# Choosing a crystal direction for a pressure gauge

Suppose you want to measure pressure by timing a shear pulse through a crystal. The best direction is the one in which the wave speed changes most. The crystal here is a computed model with the face-centred cubic (fcc) structure, and the candidate directions lie in one plane, as drawn in panel (c).

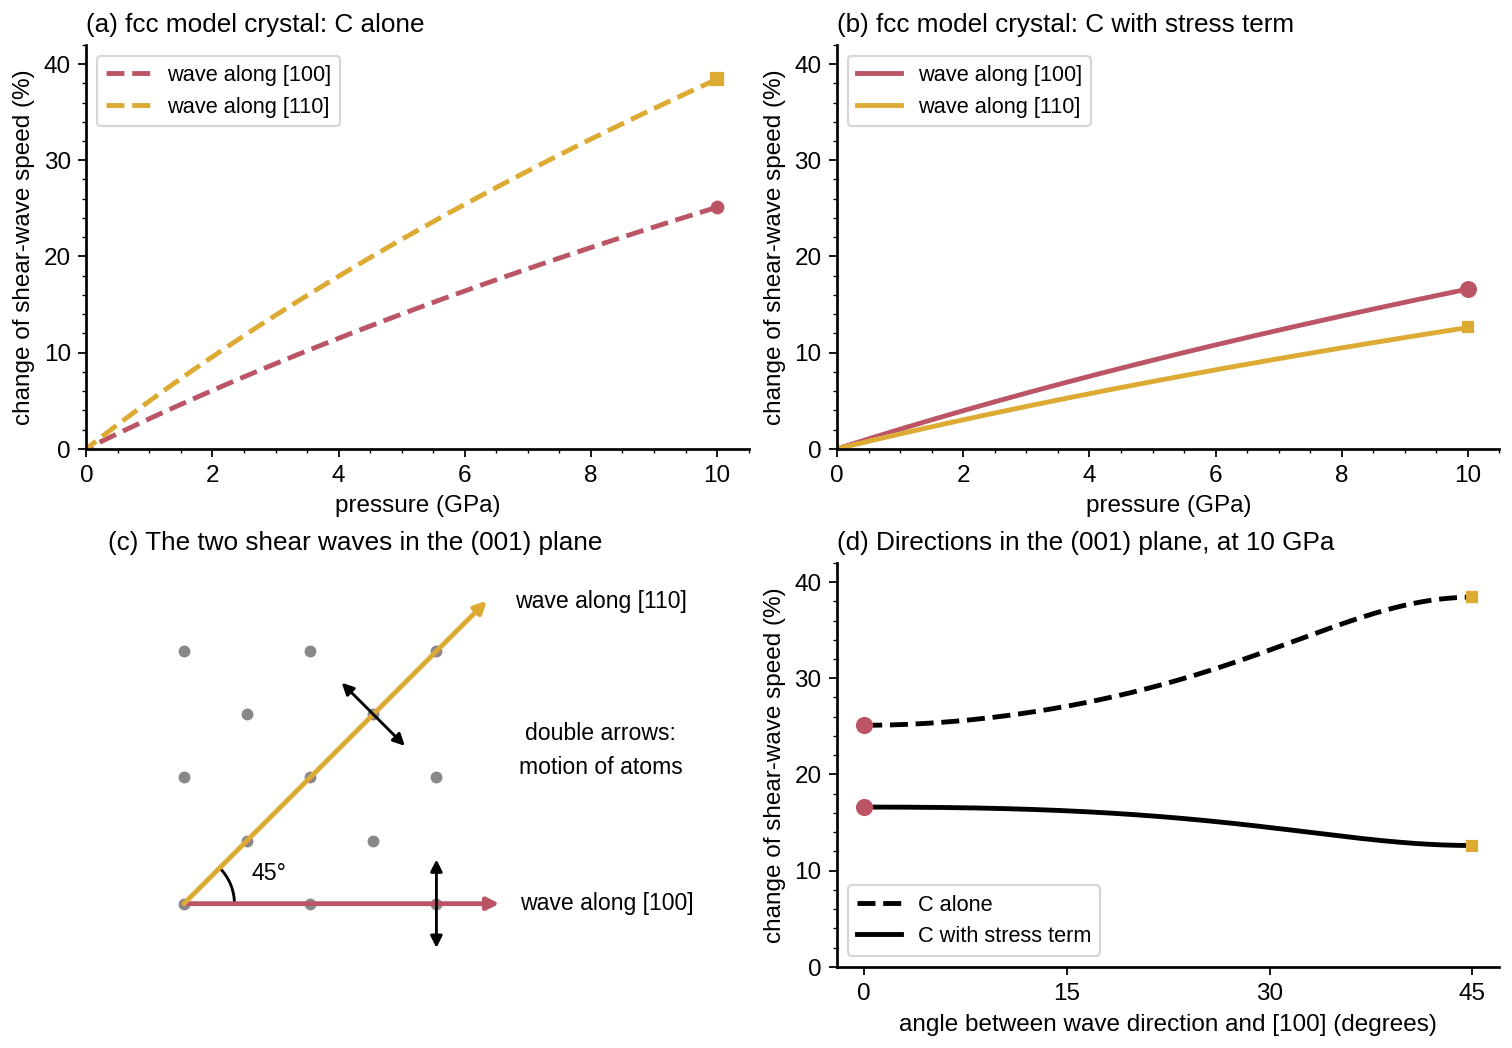

**Step 1: stiffness sets speed.** For a wave of speed $v$ in a crystal of density $\rho$, $\rho v^2$ is the effective stiffness. Part of it, $C$, is the resistance to a change of shape. Squeezing the atoms together raises $C$, so both dashed lines in (a) climb.

**Step 2: pressure also pushes sideways.** A shear wave tilts the lines joining neighbouring atoms. Under pressure, the push along a tilted line drives the atoms further aside, as a heavy load does to a leaning column. This lowers the stiffness by exactly the pressure $p$:

$$\rho v^2 = C - p$$

The deduction is the same in every direction, because pressure acts equally on all wave fronts.

**Step 3: an equal deduction hurts a soft direction more.** Compare the yellow squares at 10 GPa in (a) and (b). The speed gain drops from about 38.5% to 12.5%, so $v^2$, in units of its zero-pressure value, loses

$$1.385^2 - 1.125^2 \approx 0.65$$

Repeat this with the red circles and you get only about 0.2. Since $p$ and $\rho$ are the same for both waves, the [110] wave must have started with about a third of the stiffness of the [100] wave. That is why the two colours change order between (a) and (b).

**Step 4: choose.** Real waves feel both effects, so use the solid lines: send the pulse along the direction that lies higher in (b). The path shortens by the same fraction in both directions, so timing gives the same ranking.

For the cutting tolerance within this plane, follow the solid curve in (d) from that direction until it has lost one percentage point. The angle you have covered is your margin at 10 GPa.